**Channel-length intersection: limits and scaling**

**Model and intersection**

A set of n-channel transistors shares the width W, the oxide capacitance per area C_ox and the series resistance R_SD, split equally between source and drain. The mask length is L_m and the electrical channel length is x = L_m − ΔL > 0, with the same ΔL for all devices. The threshold voltage V_T is taken separately for each device and is constant along its channel. The current is drift current in an inversion layer of charge density C_ox(V_GS − V_T − u), where u is the local channel potential relative to the source terminal.

At current I the channel potential runs from I R_SD/2 to V_DS − I R_SD/2. Integration along the channel gives

I x = W μ C_ox ∫ (V_GS − V_T − u) du = W μ C_ox V (V_DS − I R_SD),

V = V_GS − V_T − V_DS/2.

The voltage drops at source and drain cancel in V, so this overdrive follows from terminal voltages. The inversion charge stays positive along the channel if V_DS/2 < V. Let the mobility be μ = μ₀/(1 + θV), with θ ≥ 0, and let k = W μ₀ C_ox. Then R_tot = V_DS/I is

R_tot = R_SD + s(V) x,  s(V) = (1 + θV)/(kV) = (1/k)(1/V + θ).

Two overdrives V_a < V_b give lines in L_m with the slope difference

s_a − s_b = (1/k)(1/V_a − 1/V_b) > 0.

They meet where (s_a − s_b)x = 0, hence at L_m = ΔL and R_tot = R_SD. The mobility may depend on gate bias, provided that at equal V it is the same for all lengths. The intersection is an extrapolation to x = 0 of lines measured at x > 0.

**Dimensional analysis**

The five quantities R_tot, R_SD, s, L_m and ΔL contain two independent dimensions, resistance and length, and so form three dimensionless groups. Because L_m and ΔL enter through their difference, two groups suffice:

R_tot/R_SD = 1 + λ,  λ = x/ℓ,  ℓ(V) = R_SD/s = R_SD k V/(1 + θV).

The length ℓ is the channel length whose resistance equals R_SD. If R_SD is proportional to 1/W, the product R_SD W is fixed and ℓ does not depend on W. If L_m and ΔL are both divided by a factor κ, λ is preserved when ℓ is also divided by κ. At fixed V, θ, μ₀ and C_ox this requires R_SD W to fall by the factor κ.

**Numbers for the model set**

Consider model silicided n-channel Si transistors with mask lengths from 0.1 to 1 µm, W = 10 µm, V_DS = 50 mV and overdrives V_a = 0.5 V and V_b = 1 V. The assumed parameters are R_SD = 40 Ω, ΔL = 30 nm, μ₀ = 300 cm²/(V s), C_ox = 0.01 F/m² and θ = 0.3 V⁻¹. All numerical results below belong to this model. The width-normalised series resistance is R_SD W = 400 Ω µm.

| L_m (µm) | R_tot at V_a (Ω) | R_tot at V_b (Ω) | R_SD/R_tot at V_b |
|---|---|---|---|
| 0.1 | 93.7 | 70.3 | 0.569 |
| 0.2 | 170 | 114 | 0.352 |
| 0.5 | 400 | 244 | 0.164 |
| 1 | 784 | 460 | 0.0869 |

**Short and long channels**

The series share of the total resistance is f = R_SD/R_tot = 1/(1 + λ). Its limits are

λ ≪ 1: f = 1 − λ + O(λ²),
λ ≫ 1: f = 1/λ − 1/λ² + O(1/λ³).

The crossover λ = 1, where f = 1/2, lies at the mask length ΔL + ℓ. This is 82.2 nm at V_a and 122 nm at V_b. The shortest device therefore passes from channel-dominated to series-dominated resistance between the two overdrives.

The two lines of R_tot against L_m cross at L_m = ΔL and R_tot = R_SD, a point reached only by extrapolation from the shortest device at 100 nm. They are drawn for V_a = 0.5 V and V_b = 1 V, with R_SD = 40 Ω, ΔL = 30 nm and the other parameters of the model set held fixed. Each line reaches 2R_SD at its own crossover length ΔL + ℓ, which is shorter for the steeper line at V_a.

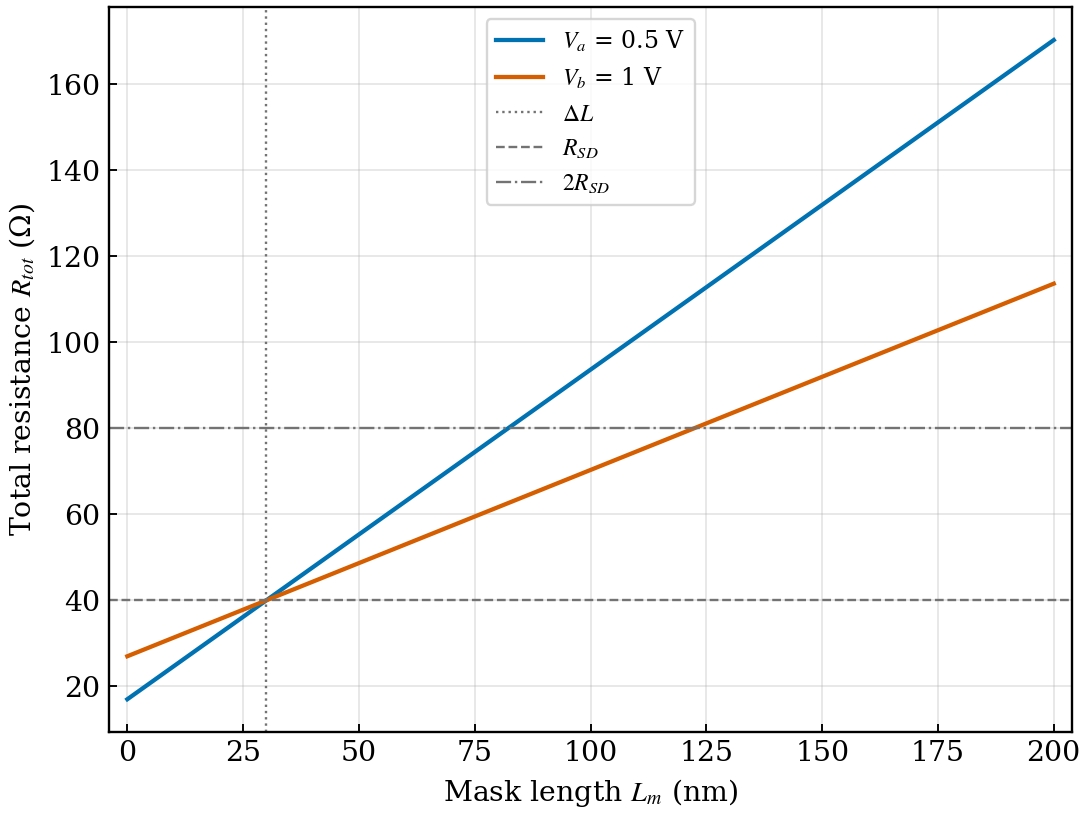

The same limits cover the other parameters. At fixed x and V, a large R_SD, μ₀ or C_ox makes λ small, and a small value makes λ large.

Setting ΔL = 0 in the channel term multiplies that term by

L_m/(L_m − ΔL) = 1 + ΔL/L_m + O((ΔL/L_m)²) for ΔL ≪ L_m.

The factor diverges as L_m approaches ΔL from above and equals 2 at L_m = 2ΔL. It is 1.43 for the shortest device and 1.03 for the longest.

**Small and large overdrive**

With V_DS/2 < V maintained, the slope has the limits

θV ≪ 1: s = (1/(kV))(1 + θV),
θV ≫ 1: s = (θ/k)(1 + 1/(θV)).

In each line the bracket contains the whole correction. The two terms are equal at V = 1/θ = 3.33 V. For θ > 0, ℓ rises with V towards R_SD k/θ = 400 nm.

Extrapolation of one device to 1/V = 0 thus gives R_SD + θx/k instead of R_SD. The excess θx/k is 7 Ω for the shortest device and 97 Ω for the longest. The intersection removes this excess because it lies at x = 0.

At fixed x the condition λ = 1 gives the crossover overdrive

V_× = x/(R_SD k − θx), if x < R_SD k/θ.

For the shortest device V_× = 0.707 V. The longest device has x > R_SD k/θ, so its channel resistance exceeds R_SD at every overdrive in the model.

**Close and widely separated overdrives**

Let the two fitted lines have independent vertical errors ε_a and ε_b that do not depend on length, each with zero mean and standard deviation σ. The intersection then moves by

δL = (ε_b − ε_a)/(s_a − s_b),
δR = (s_a ε_b − s_b ε_a)/(s_a − s_b).

The standard deviation of the length is

σ_L = √2 σ/(s_a − s_b) = √2 σ k [V_a + V_a²/(V_b − V_a)].

The second term in the bracket dominates for close overdrives and the first for V_b ≫ V_a. They are equal at V_b = 2V_a, which is the pair chosen here. For an assumed σ = 1 Ω, σ_L = 4.24 nm.

With m = s_a/s_b, the resistance has

σ_R/σ = √(1 + m²)/(m − 1),
m − 1 ≪ 1: σ_R/σ = √2/(m − 1) + 1/√2 + O(m − 1),
m ≫ 1: σ_R/σ = 1 + 1/m + O(1/m²).

The leading forms are equal at m = 1 + √2. Here m = 1.77, on the close-slope side, and σ_R = 2.64 Ω. Raising V_b at fixed V_a increases m towards (1 + θV_a)/(θV_a) = 7.67. Mobility reduction therefore bounds the attainable slope ratio.

**Bias-dependent resistance and length-dependent mobility**

Now let R_SD(V) = R₀ + A/V, and let the reciprocal mobility contain the additional factor 1 + b/x, with A and b independent of V and x. Since A/V = A(ks − θ),

R_tot = R₀ − θA + s(V)(x + b + kA).

The lines still share one point, but its coordinates are

L* = ΔL − b − kA,  R* = R₀ − θA.

A common intersection is therefore not proof that R_SD is independent of gate bias or that the mobility is independent of length. The resistance read from it is too low by

R_SD(V) − R* = A(1/V + θ).

This difference tends to A/V for θV ≪ 1 and to θA for θV ≫ 1, again with the crossover at V = 1/θ. The length shift is small for b + kA ≪ ΔL. It equals ΔL, so that L* = 0, at b + kA = ΔL, and beyond this point L* is negative.

For R₀ = 40 Ω and assumed values A = 4 V Ω and b = 10 nm, the intersection lies at L* = 8 nm and R* = 38.8 Ω. The series resistance at V_b is 44 Ω.

**Threshold errors**

Return to constant R_SD and b = 0. An error δ common to all devices replaces V by V + δ in every slope and leaves the intersection in place. A different result follows when the true overdrive is V + δ in a short device of channel length x₁ and V in a long one of length x₂.

To first order in δ, the resistance at x₁ changes by −x₁δ/(kV²). The line through the two points changes at x = 0 by −X/(kV²), where

X = δ x₁x₂/(x₂ − x₁) = δ[x₁ + x₁²/(x₂ − x₁)].

Equating the lines for V_a and V_b gives the shifts

δL = X(1/V_a + 1/V_b),
δR = (X/k)[1/(V_a V_b) + θ(1/V_a + 1/V_b)].

For x₂ ≫ x₁, X tends to δx₁, with leading correction δx₁²/x₂. For x₂ close to x₁ it grows as δx₁²/(x₂ − x₁). The crossover is x₂ = 2x₁.

With an assumed δ = 20 mV in the shortest device and the longest device as partner, δL = 4.53 nm and δR = 1.46 Ω. Both shifts are inversely proportional to overdrive or its square when θ = 0: scaling V_a and V_b by a common factor g divides δL by g and δR by g².

**From series resistance to contact resistivity**

Let R_SD = 2R_c + R_x, where R_c is the resistance of each silicide contact and R_x ≥ 0 collects the other series terms. Each contact has length L_c, interface resistivity ρ_c and silicon sheet resistance R_sh beneath an equipotential silicide. No current leaves its far end. The silicon potential relative to the silicide is proportional to cosh[(L_c − y)/L_T], with y measured from the channel-side edge and L_T = √(ρ_c/R_sh). The ratio of potential to current at y = 0 is

R_c = (R_sh L_T/W) coth q,  q = L_c/L_T.

The limits are

q ≪ 1: R_c = [ρ_c/(W L_c)][1 + q²/3 + O(q⁴)],
q ≫ 1: R_c = [√(ρ_c R_sh)/W][1 + 2e^(−2q) + O(e^(−4q))].

The leading forms are equal at L_c = L_T. At fixed L_c and R_sh, differentiation gives

d ln ρ_c/d ln R_c = 1/[1/2 + q/sinh(2q)].

This exponent tends to 1 for short contacts and to 2 for long ones. Since R_c increases with ρ_c, setting R_x = 0 yields the largest ρ_c compatible with R_SD:

q tanh q = 2R_sh L_c/(R_SD W),  ρ_max = R_sh L_c²/q².

For assumed L_c = 0.2 µm and R_sh = 100 Ω per square, q = 0.322 and ρ_max = 3.87 × 10⁻⁷ Ω cm². The exponent is 1.03. To first order, the threshold error above raises this upper limit by 3.77 %.